\section{Gaussian pointer measurements: limits and scaling}

A pointer with $[Q,P]=i\hbar$ starts, uncorrelated with the system state $\rho$, in the wave function $\phi(q)=(2\pi\sigma^2)^{-1/4}e^{-q^2/(4\sigma^2)}$. The joint evolution is $U=e^{-igAP/\hbar}$, with $g>0$ and $A$ an observable with discrete spectrum; then $Q$ is measured. For eigenvalue $a$, $U$ translates the pointer by $ga$, so the Kraus operator is
\begin{equation}
M(q)=\langle q|U|\phi\rangle=(2\pi\sigma^2)^{-1/4}\exp\left[-\frac{(q-gA)^2}{4\sigma^2}\right].
\end{equation}
The outcome density $p(q)=\mathrm{Tr}(\rho M^\dagger M)$ is a population-weighted mixture of Gaussians of variance $\sigma^2$ centred at $ga$. Hence
\begin{equation}\label{eq:var}
\langle q\rangle=g\langle A\rangle,\qquad \mathrm{Var}\,q=\sigma^2+g^2\,\mathrm{Var}\,A .
\end{equation}
An unread measurement gives $\rho'=\int M\rho M^\dagger\,dq$. Since $(q-ga)^2+(q-ga')^2=2[q-g(a+a')/2]^2+g^2(a-a')^2/2$,
\begin{equation}
\rho'_{aa'}=\rho_{aa'}\exp\left[-\frac{g^2(a-a')^2}{8\sigma^2}\right].
\end{equation}

\subsection*{Dimensional analysis}

The product $ga$ has the dimension of $\sigma$, and $\hbar$ has cancelled, so the dimensionless strengths are $g(a-a')/\sigma$. For a qubit with $A=Z$, eigenvalues $z=\pm1$, one parameter remains, $s=g/\sigma$. With $u=q/\sigma$, the coherence factor $C$ and the probability $\epsilon$ of misidentifying an eigenstate from the sign of $q$ are
\begin{equation}
C=e^{-s^2/2},\qquad \epsilon=\int_s^\infty\frac{e^{-u^2/2}}{\sqrt{2\pi}}\,du=\frac12\,\mathrm{erfc}\frac{s}{\sqrt2}.
\end{equation}

\subsection*{Weak and strong limits}

For $s\ll1$, expanding the exponentials gives
\begin{equation}\label{eq:weak}
C=1-\frac{s^2}{2}+O(s^4),\qquad
\epsilon=\frac12-\frac{s}{\sqrt{2\pi}}\left[1-\frac{s^2}{6}+O(s^4)\right].
\end{equation}
The gain over guessing is first order in $s$, the coherence loss second order. By Eq.~\eqref{eq:var}, the estimator $q/g$ of $\langle Z\rangle$ has variance $s^{-2}+\mathrm{Var}\,Z$, which diverges as $s\to0$.

For $s\gg1$ this variance approaches the projective value $\mathrm{Var}\,Z$, and two integrations by parts give
\begin{equation}\label{eq:strong}
\epsilon=\frac{C}{s\sqrt{2\pi}}\left[1-\frac{1}{s^2}+O(s^{-4})\right].
\end{equation}
Error and coherence thus vanish with the same exponential.

For equal populations, $p\propto e^{-u^2/2}\cosh su$ is stationary where $u=s\tanh su$. Nonzero roots exist when the initial slope $s^2$ exceeds unity. One peak therefore splits into two at the crossover $s=1$, where the two variance terms in Eq.~\eqref{eq:var} are also equal.

The weak and strong expansions describe opposite sides of this crossover. The figure shows $C$ and the exact $\epsilon$ against $s$ on a logarithmic vertical scale, together with the cubic approximation to $\epsilon$ from Eq.~\eqref{eq:weak} and the leading term $C/(s\sqrt{2\pi})$ of Eq.~\eqref{eq:strong}. The cubic form follows the error up to about $s=1$ and then fails, while the strong form approaches it from above at large $s$, where error and coherence fall together.

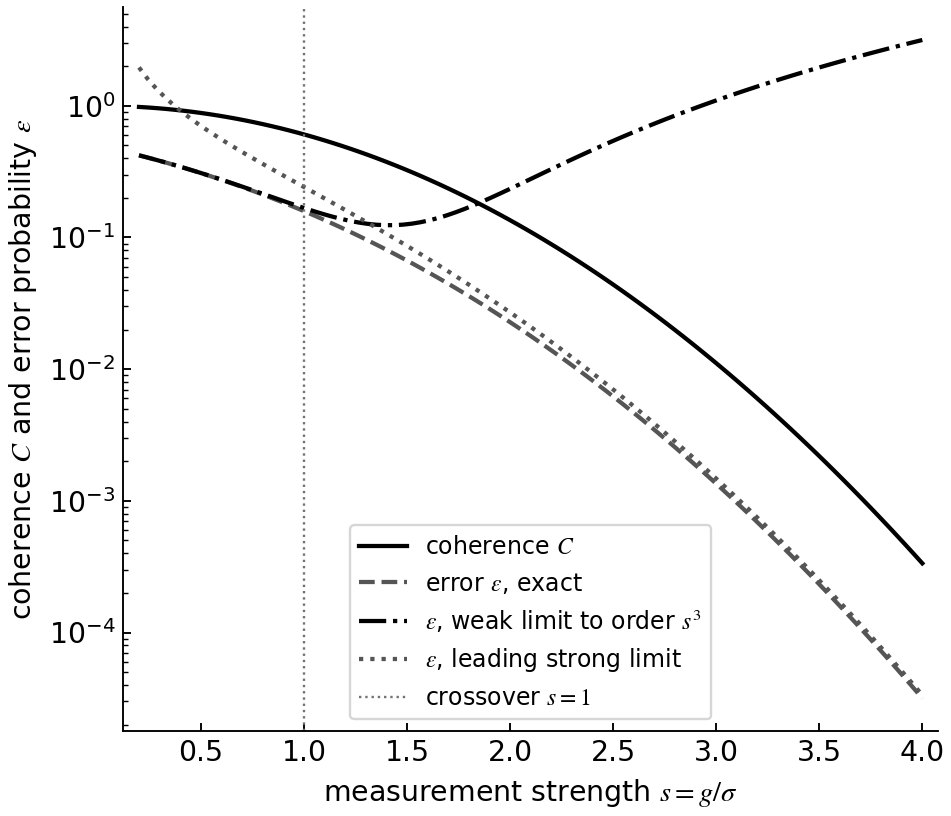

\subsection*{Dispersive transmon readout}

Model an Al transmon as a qubit without relaxation, shifting the frequency of a single-port cavity by $z\chi$, with $\chi>0$. The cavity has energy decay rate $\kappa$ and is driven coherently, midway between its two resonances, with real amplitude $b_{\rm in}$. In the drive frame the input--output equations are
\begin{equation}
\dot\alpha_z=-\left(\frac\kappa2+iz\chi\right)\alpha_z+\sqrt\kappa\,b_{\rm in},\qquad
b_{\rm out}=\sqrt\kappa\,\alpha_z-b_{\rm in}.
\end{equation}
With $x=2\chi/\kappa$ and mean photon number $\bar n$, the stationary amplitude is $\alpha_z=\sqrt{\bar n}\,(1-izx)/\sqrt{1+x^2}$.

The pointer is the output mode $b$ of a window of duration $\tau$ in this stationary regime. It is coherent, with amplitude $\sqrt\tau\,b_{\rm out}$, whose real part is independent of $z$. Lossless homodyne detection of $Q=i(b-b^\dagger)/2$ then realizes $M(q)$, up to a qubit rotation about $Z$, with $\sigma=1/2$ and $g=x\sqrt{\bar n\kappa\tau/(1+x^2)}$. Here $C$ is this window's factor in the coherence; the remaining field contributes its own overlap. Thus
\begin{equation}
s^2=\frac{\tau}{\tau_*},\qquad \tau_*=\frac{1+x^2}{4\bar n\kappa x^2}.
\end{equation}
The strength scales as $\sqrt{\bar n\tau}$ and crosses over at $\tau=\tau_*$. Geometric series give
\begin{equation}
s^2=4\bar n\kappa\tau\times
\begin{cases}
x^2\,[1-x^2+O(x^4)], & x\ll1,\\
1-x^{-2}+O(x^{-4}), & x\gg1.
\end{cases}
\end{equation}
The leading terms cross at $x=1$, which also maximizes $s^2=8\bar n\chi\tau x/(1+x^2)$ at fixed $\bar n\chi\tau$.

Assume $\chi/2\pi=1$ MHz, $\kappa/2\pi=4$ MHz and $\bar n=2$. The model then has $x=0.500$ and $\tau_*=24.9$ ns. A short window of 5 ns is weak: $s=0.448$, $C=0.904$ and $\epsilon=32.69\%$, against $32.71\%$ from Eq.~\eqref{eq:weak}. A window of 200 ns lies beyond the crossover: $s=2.84$, $C=0.0179$ and $\epsilon=0.228\%$, against $0.221\%$ from Eq.~\eqref{eq:strong}.